\section*{$l$-uncoupling in a $p$ complex: from case (b) to case (d)}

A Rydberg electron with orbital angular momentum $\mathbf l$ moves outside a diatomic ion core in a $^1\Sigma^+$ state. The core is a rigid rotor with rotational constant $B>0$ and angular momentum $\mathbf R=\mathbf N-\mathbf l$, where $\mathbf N$ is the total angular momentum apart from spin. Angular momenta are measured in units of $\hbar$. We keep the three orbitals of one $np$ shell ($l=1$), which form the $p$ complex, leave out spin and all other electronic states, and take
\begin{equation}\label{eq:H}
H=E_\lambda+B(\mathbf N-\mathbf l)^2 .
\end{equation}
Here $\lambda$ is the projection of $\mathbf l$ on the internuclear axis $z$. The electronic energy $E_\lambda$ equals $E_\Sigma$ for $\lambda=0$ and $E_\Pi$ for $\lambda=\pm1$. The parameters $B$, $E_\Sigma$ and $E_\Pi$ are taken to be independent of $N$, and we write
\begin{equation}\label{eq:def}
\Delta=E_\Pi-E_\Sigma,\qquad x=N(N+1).
\end{equation}

By rotational invariance, $N$ and its laboratory projection $M$ are conserved, and the energies do not depend on $M$. The first term of $H$ is diagonal in states of definite $|\lambda|$, which define Hund's case (b). The second is diagonal in states of definite $\mathbf R^2=N^+(N^++1)$, where $N^+$ is the rotational quantum number of the core; these define case (d). The passage from the first set of states to the second is called $l$-uncoupling.

\subsection*{Problem 1. The matrix in the case (b) basis}

For fixed $N\ge1$, find the matrix of $H$ between the states with $\lambda=1,0,-1$. What remains for $N=0$?

\paragraph{Solution.}
We use the standard algebra of molecule-fixed components: $[\hat l_x,\hat l_y]=i\hat l_z$ and $[\hat N_x,\hat N_y]=-i\hat N_z$, with cyclic permutations, and the two sets commute with each other. The core has no angular momentum about its axis, so $\mathbf N$ and $\mathbf l$ have the same projection $\lambda$. The basis states are the products $|\lambda\rangle=|l,\lambda\rangle|N,M,\lambda\rangle$ of an orbital and a rotational function. With $\hat l_\pm=\hat l_x\pm i\hat l_y$ and $\hat N_\pm=\hat N_x\pm i\hat N_y$, we fix the phases by
\begin{equation}\label{eq:ladder}
\begin{aligned}
\hat l_\pm|l,\lambda\rangle&=\sqrt{2-\lambda(\lambda\pm1)}\;|l,\lambda\pm1\rangle,\\
\hat N_\mp|N,M,\lambda\rangle&=\sqrt{x-\lambda(\lambda\pm1)}\;|N,M,\lambda\pm1\rangle .
\end{aligned}
\end{equation}

\begin{quote}
\textbf{Predict.} The operator $\hat l_+$ raises $\lambda$, but $\hat N_+$ lowers it. Which products of two ladder operators keep the two projections equal?
\end{quote}

They are $\hat N_-\hat l_+$, which raises both projections, and $\hat N_+\hat l_-$, which lowers both. These are the products that occur in $2\mathbf N\cdot\mathbf l=2\hat N_z\hat l_z+\hat N_+\hat l_-+\hat N_-\hat l_+$. With $\mathbf N^2=x$ and $\mathbf l^2=2$,
\begin{equation}\label{eq:R2}
(\mathbf N-\mathbf l)^2=x+2-2\lambda^2-\left(\hat N_+\hat l_-+\hat N_-\hat l_+\right).
\end{equation}
The diagonal part is $x+2$ for $\lambda=0$ and $x$ for $\lambda=\pm1$. The bracket changes $\lambda$ by one unit, and by \eqref{eq:ladder} its element between $\lambda=0$ and $\lambda=\pm1$ is $\sqrt2\sqrt x$. In the order $\lambda=1,0,-1$,
\begin{equation}\label{eq:H3}
H=\begin{pmatrix}
E_\Pi+Bx&-B\sqrt{2x}&0\\
-B\sqrt{2x}&E_\Sigma+B(x+2)&-B\sqrt{2x}\\
0&-B\sqrt{2x}&E_\Pi+Bx
\end{pmatrix}.
\end{equation}
Since $|\lambda|\le N$, the value $N=0$ admits the single state $\lambda=0$, with energy $E_\Sigma+2B$. From here on $N\ge1$ unless stated otherwise.

\subsection*{Problem 2. The state that does not mix}

Use a symmetry of \eqref{eq:H3} to split it into blocks, and find the coupling that survives.

\paragraph{Solution.}
The matrix is unchanged by the exchange $|\lambda\rangle\to|-\lambda\rangle$. We therefore use eigenstates of this exchange, with the sign of the eigenvalue as a superscript:
\begin{equation}\label{eq:sym}
|\Sigma^+\rangle=|0\rangle,\qquad
|\Pi^\pm\rangle=\frac{|1\rangle\pm|{-1}\rangle}{\sqrt2}.
\end{equation}

\begin{quote}
\textbf{Predict.} Both $|1\rangle$ and $|{-1}\rangle$ couple to $|0\rangle$ with the element $-B\sqrt{2x}$. How strongly does each combination couple?
\end{quote}

In $\Pi^-$ the two elements cancel. In $\Pi^+$ they add, and the normalisation leaves $\sqrt2$ times one of them:
\begin{equation}\label{eq:coupling}
\langle\Sigma^+|H|\Pi^-\rangle=0,\qquad
\langle\Sigma^+|H|\Pi^+\rangle=-2B\sqrt{N(N+1)} .
\end{equation}
The element between $\Pi^+$ and $\Pi^-$ vanishes as well, because they have opposite symmetry. Thus $\Pi^-$ is an eigenstate for every $\Delta$, with
\begin{equation}\label{eq:minus}
E(\Pi^-)=E_\Pi+BN(N+1).
\end{equation}
The remaining block, in the order $\Sigma^+,\Pi^+$, is
\begin{equation}\label{eq:block}
H_+=\begin{pmatrix}
E_\Sigma+B(x+2)&-2B\sqrt x\\
-2B\sqrt x&E_\Pi+Bx
\end{pmatrix}.
\end{equation}

\subsection*{Problem 3. Levels and eigenstates for any $\Delta$}

Diagonalise \eqref{eq:block}. Can two levels of the same $N$ cross as $\Delta$ is varied?

\paragraph{Solution.}
Measure the energy from the $\Pi^-$ level by the shift $s=E-E_\Pi-Bx$. The diagonal elements of \eqref{eq:block} then become $-\delta$ and $0$, where
\begin{equation}\label{eq:delta}
\delta=\Delta-2B .
\end{equation}
The term $2B$ comes from the diagonal part of \eqref{eq:R2}. The secular equation is
\begin{equation}\label{eq:secular}
s(s+\delta)=4B^2x .
\end{equation}

\begin{quote}
\textbf{Predict.} Read off the product of the two roots without solving the equation. On which sides of $\Pi^-$ do the two levels lie?
\end{quote}

The product is $-4B^2x$, which is negative. One level lies above $\Pi^-$ and one below it for every $\Delta$, so the three levels of a given $N$ do not cross. The roots are
\begin{equation}\label{eq:roots}
s_{\mathrm{up}}=\frac{-\delta+W}{2},\qquad
s_{\mathrm{lo}}=\frac{-\delta-W}{2},\qquad
W=\sqrt{\delta^2+16B^2x}.
\end{equation}
Write the eigenstates with a mixing angle $0<\theta<\pi/2$:
\begin{equation}\label{eq:states}
\begin{aligned}
|\mathrm{lo}\rangle&=\sin\theta\,|\Sigma^+\rangle+\cos\theta\,|\Pi^+\rangle,\\
|\mathrm{up}\rangle&=-\cos\theta\,|\Sigma^+\rangle+\sin\theta\,|\Pi^+\rangle .
\end{aligned}
\end{equation}
The element of $H$ between them is $\tfrac12\delta\sin2\theta+2B\sqrt x\cos2\theta$. It vanishes for
\begin{equation}\label{eq:angle}
\cos2\theta=-\frac{\delta}{W},\qquad
\sin2\theta=\frac{4B\sqrt x}{W}.
\end{equation}
The shift of the first state is then $-\delta\sin^2\theta-2B\sqrt x\sin2\theta=s_{\mathrm{lo}}$, which confirms the labels.

\subsection*{Problem 4. Case (b) and the $\Lambda$ doubling}

For $\delta\ne0$, let $E(\Pi^+)$ and $E(\Sigma^+)$ denote the levels of \eqref{eq:block} with mainly $\Pi^+$ and mainly $\Sigma^+$ character. Define the $\Lambda$ doubling as $s_\Pi=E(\Pi^+)-E(\Pi^-)$. Find its leading form for weak mixing and bound the error of that form.

\paragraph{Solution.}
The ratio of twice the coupling to the diagonal gap is
\begin{equation}\label{eq:eta}
\eta=\frac{4B\sqrt x}{|\delta|},\qquad\text{so that}\qquad W=|\delta|\sqrt{1+\eta^2}.
\end{equation}
By \eqref{eq:states} and \eqref{eq:angle}, the mainly $\Pi^+$ state is the upper one for $\delta>0$ and the lower one for $\delta<0$. For either sign its $\Sigma^+$ weight is $\tfrac12(1-|\delta|/W)=\eta^2/4+O(\eta^4)$. Case (b) is therefore the regime $\eta\ll1$.

\begin{quote}
\textbf{Predict.} The coupling grows as $\sqrt{N(N+1)}$, while the diagonal gap is independent of $N$. How does the doubling grow with $N$, and what fixes its sign?
\end{quote}

Choosing the appropriate root in \eqref{eq:roots} gives $s_\Pi=\tfrac12\delta\,(\sqrt{1+\eta^2}-1)$ for both signs of $\delta$. Multiplying and dividing by $\sqrt{1+\eta^2}+1$ turns this into
\begin{equation}\label{eq:doubling}
s_\Pi=qx\,\frac{2}{1+\sqrt{1+\eta^2}},\qquad q=\frac{4B^2}{\Delta-2B}.
\end{equation}
For small $\eta$ the expansion is $s_\Pi=qx-q^2x^2/\delta+\cdots$. The relative error of the first term follows from \eqref{eq:doubling} and from $\sqrt{1+\eta^2}\le1+\eta^2/2$:
\begin{equation}\label{eq:error}
0<\frac{qx}{s_\Pi}-1=\frac{\sqrt{1+\eta^2}-1}{2}\le\frac{\eta^2}{4}.
\end{equation}
If $|\Delta|\gg4B\sqrt{N(N+1)}$, then also $|\Delta|\gg2B$, so that $\delta\simeq\Delta$ and $\eta\ll1$. Under this condition
\begin{equation}\label{eq:caseb}
E(\Pi^+)-E(\Pi^-)\simeq qN(N+1),\qquad q\simeq\frac{4B^2}{\Delta}.
\end{equation}
The doubling then has the sign of $\Delta$: the $\Pi^+$ level is pushed away from the $\Sigma^+$ level.

The two roots of \eqref{eq:secular} add up to $-\delta$, so the $\Sigma^+$ level is displaced from its diagonal element by $-s_\Pi$. To first order in $x$,
\begin{equation}\label{eq:Beff}
E(\Pi^+)\simeq E_\Pi+(B+q)x,\qquad
E(\Sigma^+)\simeq E_\Sigma+2B+(B-q)x .
\end{equation}
The ladders $\Pi^-$, $\Pi^+$ and $\Sigma^+$ thus have the effective rotational constants $B$, $B+q$ and $B-q$.

\subsection*{Problem 5. Case (d)}

Find the three levels and their eigenstates in the limit $\Delta\to0$.

\paragraph{Solution.}
The roots \eqref{eq:roots} and the angle \eqref{eq:angle} are continuous in $\Delta$, so we may set $\Delta=0$. Then $H=E_\Pi+B\mathbf R^2$.

\begin{quote}
\textbf{Predict.} Which core quantum numbers $N^+$ can combine with $l=1$ to give the total $N$? Which of them must belong to $\Pi^-$?
\end{quote}

The triangle rule allows $N^+=N-1,N,N+1$, and \eqref{eq:minus} assigns $N^+=N$ to $\Pi^-$. To recover the other two from the block, put $\delta=-2B$ and use $1+4x=(2N+1)^2$. This gives $W=2B(2N+1)$, and hence $s_{\mathrm{lo}}=-2BN$ and $s_{\mathrm{up}}=2B(N+1)$. Adding $E_\Pi+BN(N+1)$ to each shift yields
\begin{equation}\label{eq:cased}
\begin{aligned}
E_{\mathrm{lo}}&=E_\Pi+B(N-1)N, & N^+&=N-1,\\
E(\Pi^-)&=E_\Pi+BN(N+1), & N^+&=N,\\
E_{\mathrm{up}}&=E_\Pi+B(N+1)(N+2), & N^+&=N+1 .
\end{aligned}
\end{equation}
All three have the form $E_\Pi+BN^+(N^++1)$. The single $N=0$ level, at $E_\Pi+2B$, has $N^+=1$.

The mixing angle takes the value $\theta_d$ with $\cos2\theta_d=1/(2N+1)$, that is $\tan\theta_d=\sqrt{N/(N+1)}$. The states \eqref{eq:states} become
\begin{equation}\label{eq:dstates}
\begin{aligned}
|N^+=N-1\rangle&=\frac{\sqrt N\,|\Sigma^+\rangle+\sqrt{N+1}\,|\Pi^+\rangle}{\sqrt{2N+1}},\\
|N^+=N+1\rangle&=\frac{-\sqrt{N+1}\,|\Sigma^+\rangle+\sqrt N\,|\Pi^+\rangle}{\sqrt{2N+1}} .
\end{aligned}
\end{equation}
These two states have definite $N^+$ but no definite $|\lambda|$. The state $\Pi^-$ has both, and so belongs to case (b) and to case (d) at once.

\subsection*{Problem 6. The passage between the two cases}

Connect each case (b) state with a case (d) state. Then find the splitting $\Delta\neq0$ at which an eigenstate of \eqref{eq:block} has equal weights in its two limiting states.

\paragraph{Solution.}
Equation \eqref{eq:angle} gives
\begin{equation}\label{eq:cot}
\cot2\theta=\frac{2B-\Delta}{4B\sqrt x}=\cot2\theta_d-\frac{\Delta}{4B\sqrt x}.
\end{equation}
Case (d) is therefore approached for $|\Delta|\ll4B\sqrt x$. As $\Delta$ runs from $-\infty$ to $+\infty$, the angle rises monotonically from $0$ to $\pi/2$ and passes $\theta_d$ at $\Delta=0$. The case (b) limit of the lower state has the angle $\theta_b=0$ for negative $\Delta$ and $\theta_b=\pi/2$ for positive $\Delta$.

Coming from large negative $\Delta$, the state $\Pi^+$ thus turns into $N^+=N-1$, and $\Sigma^+$ turns into $N^+=N+1$. Coming from large positive $\Delta$, these two assignments are exchanged. The squared overlaps of either eigenstate with its case (b) and case (d) limits are
\begin{equation}\label{eq:weights}
w_b=\cos^2(\theta-\theta_b),\qquad w_d=\cos^2(\theta-\theta_d).
\end{equation}

\begin{quote}
\textbf{Predict.} The electronic term of $H$ alone splits the two states by $|\Delta|$, and the rotational term alone splits them by $2B(2N+1)$. Where do you expect $w_b=w_d$?
\end{quote}

Since $\theta$ lies between $\theta_b$ and $\theta_d$, the weights are equal when $2\theta=\theta_b+\theta_d$. For negative $\Delta$ this means $\cot2\theta=\sqrt{(N+1)/N}$, and \eqref{eq:cot} gives $2B-\Delta=4B(N+1)$. For positive $\Delta$ it means $\cot2\theta=-\sqrt{N/(N+1)}$, which gives $2B-\Delta=-4BN$. Both results are contained in
\begin{equation}\label{eq:cross}
|\Delta|=2B(2N+1).
\end{equation}
The crossover lies where the two splittings are equal. For larger $|\Delta|$ we have $w_b>w_d$, and for smaller $|\Delta|$ we have $w_d>w_b$.

One way to reach case (d) is to raise $N$ at fixed $\Delta$. Then $\theta$ and $\theta_d$ both tend to $\pi/4$, so $w_d\to1$. Because $W=2B(2N+1)+O(1/N)$, the levels with $N^+=N\pm1$ obey
\begin{equation}\label{eq:largeN}
E-BN^+(N^++1)\longrightarrow E_\Pi-\frac{\Delta}{2}=\frac{E_\Sigma+E_\Pi}{2}.
\end{equation}
Another way is to raise the principal quantum number $n$ at fixed $N$. Take the Rydberg formula $E_\lambda=E_{\mathrm{ion}}-\mathrm{Ry}/(n-\mu_\lambda)^2$, with ionisation limit $E_{\mathrm{ion}}$, Rydberg energy $\mathrm{Ry}$ and constant quantum defects $\mu_\Sigma$ and $\mu_\Pi$. For large $n$ it gives $\Delta\simeq2\,\mathrm{Ry}\,(\mu_\Sigma-\mu_\Pi)/n^3$, which tends to zero.

\subsection*{Problem 7. $\Lambda$ doubling in a model of the NO $3p$ complex}

Model the $3p$ complex of NO by \eqref{eq:H}, with C denoting its $\Pi$ member and D its $\Sigma^+$ member. Express energies as wavenumbers, and assume the round parameters $B=2\ \mathrm{cm^{-1}}$ and $\Delta=-1000\ \mathrm{cm^{-1}}$. All numbers below belong to this model and are not measured properties of NO. Find $q$ and the effective rotational constants. Up to which $N$ does $qN(N+1)$ give the doubling with a relative error of at most $\varepsilon=0.01$?

\paragraph{Solution.}
The negative $\Delta$ places D above C.

\begin{quote}
\textbf{Predict.} Which component of C is the lower one? Is the effective rotational constant of D larger or smaller than $B$?
\end{quote}

The diagonal gap is $\delta=-1004\ \mathrm{cm^{-1}}$, and \eqref{eq:doubling} gives
\begin{equation}\label{eq:qnum}
q=-0.01594\ \mathrm{cm^{-1}}.
\end{equation}
The simpler form $4B^2/\Delta$ gives $-0.01600\ \mathrm{cm^{-1}}$, which is larger in magnitude by 0.4\,\%. Since $q$ is negative, the $\Pi^+$ component of C lies below the $\Pi^-$ component, and D is pushed upward. By \eqref{eq:Beff}, the effective constants are $1.9841\ \mathrm{cm^{-1}}$ for C($\Pi^+$) and $2.0159\ \mathrm{cm^{-1}}$ for D, while C($\Pi^-$) keeps the value $B$.

Equations \eqref{eq:eta} and \eqref{eq:doubling} give the following values.
\begin{center}
\begin{tabular}{rrrr}
\hline
$N$ & $\eta$ & $qN(N+1)$ ($\mathrm{cm^{-1}}$) & $s_\Pi$ ($\mathrm{cm^{-1}}$)\\
\hline
1 & $0.011$ & $-0.032$ & $-0.032$\\
10 & $0.084$ & $-1.753$ & $-1.750$\\
40 & $0.323$ & $-26.14$ & $-25.49$\\
80 & $0.641$ & $-103.3$ & $-94.4$\\
160 & $1.279$ & $-410.5$ & $-313.0$\\
\hline
\end{tabular}
\end{center}
By \eqref{eq:error}, the relative error is at most $\varepsilon$ when $\eta^2\le4\varepsilon(1+\varepsilon)$, that is when
\begin{equation}\label{eq:xmax}
N(N+1)\le\frac{\varepsilon(1+\varepsilon)\,\delta^2}{4B^2}=636.3.
\end{equation}
The largest integer that satisfies this condition is $N=24$.

\subsection*{Problem 8. Uncoupling of the C and D states}

In the same model, assign a limiting $N^+$ to each ladder, follow the weights $w_b$ and $w_d$ with increasing $N$, and locate the crossover.

\paragraph{Solution.}
Since $\Delta$ is negative, Problem 6 connects C($\Pi^+$) with $N^+=N-1$ and D with $N^+=N+1$. The ladder C($\Pi^-$) has $N^+=N$ throughout.

\begin{quote}
\textbf{Predict.} At small $N$ the state C($\Pi^+$) is almost pure $\Pi^+$. Does that make its case (d) weight $w_d$ almost zero?
\end{quote}

It does not: by \eqref{eq:dstates}, a pure $\Pi^+$ state already has $w_d=(N+1)/(2N+1)$, which exceeds one half. The progress of the uncoupling is therefore judged by comparing $w_d$ with $w_b$. Equations \eqref{eq:angle} and \eqref{eq:weights}, with $\theta_b=0$, give the weights below; $W$ is the distance from C($\Pi^+$) to D at the same $N$.
\begin{center}
\begin{tabular}{rrrr}
\hline
$N$ & $W$ ($\mathrm{cm^{-1}}$) & $w_b$ & $w_d$\\
\hline
1 & $1004.1$ & $0.99997$ & $0.672$\\
10 & $1007.5$ & $0.99826$ & $0.565$\\
40 & $1055.0$ & $0.976$ & $0.659$\\
80 & $1192.8$ & $0.921$ & $0.773$\\
160 & $1629.9$ & $0.808$ & $0.895$\\
\hline
\end{tabular}
\end{center}
The two weights change order between the last two rows. With $B$ and $\Delta$ held fixed and $N$ treated as continuous, \eqref{eq:cross} places the crossover at
\begin{equation}\label{eq:Nstar}
N_*=\frac{|\Delta|}{4B}-\frac12=124.5.
\end{equation}
To bring it down to $N=10$, the splitting would have to shrink to $|\Delta|=84.0\ \mathrm{cm^{-1}}$.

The model C and D states are thus close to case (b) for $N\ll N_*$, where C shows the doubling $qN(N+1)$ with its $\Pi^+$ component lower. For $N>N_*$ the two mixed states are closer to case (d), and the three levels of each $N$, in order of rising energy, go over into the core states $N^+=N-1$, $N$ and $N+1$.

The weights $w_b$ and $w_d$, which are the same for C($\Pi^+$) and D, are plotted against $N$, treated as continuous, for $B=2\ \mathrm{cm^{-1}}$ and $\Delta=-1000\ \mathrm{cm^{-1}}$. At small $N$, $w_b$ stays close to one, and $w_d$ at first falls because the case (d) states themselves change with $N$. As the mixing grows, $w_b$ drops and $w_d$ rises towards one, and the curves cross at $N_*=124.5$, where both weights equal $0.85$.

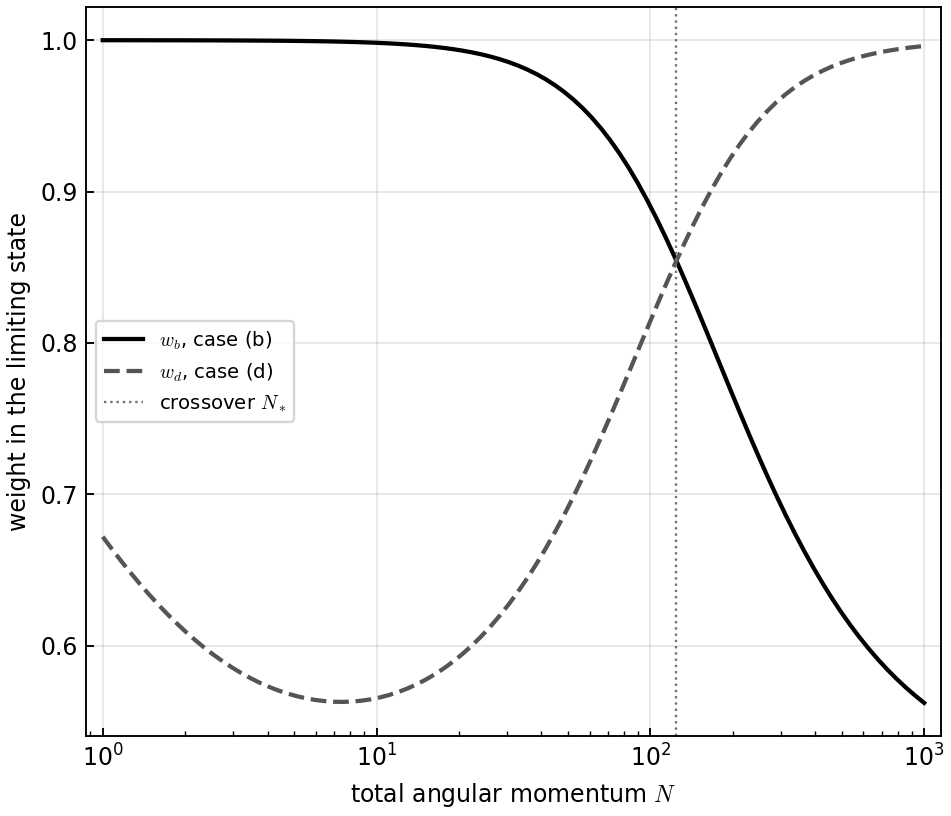

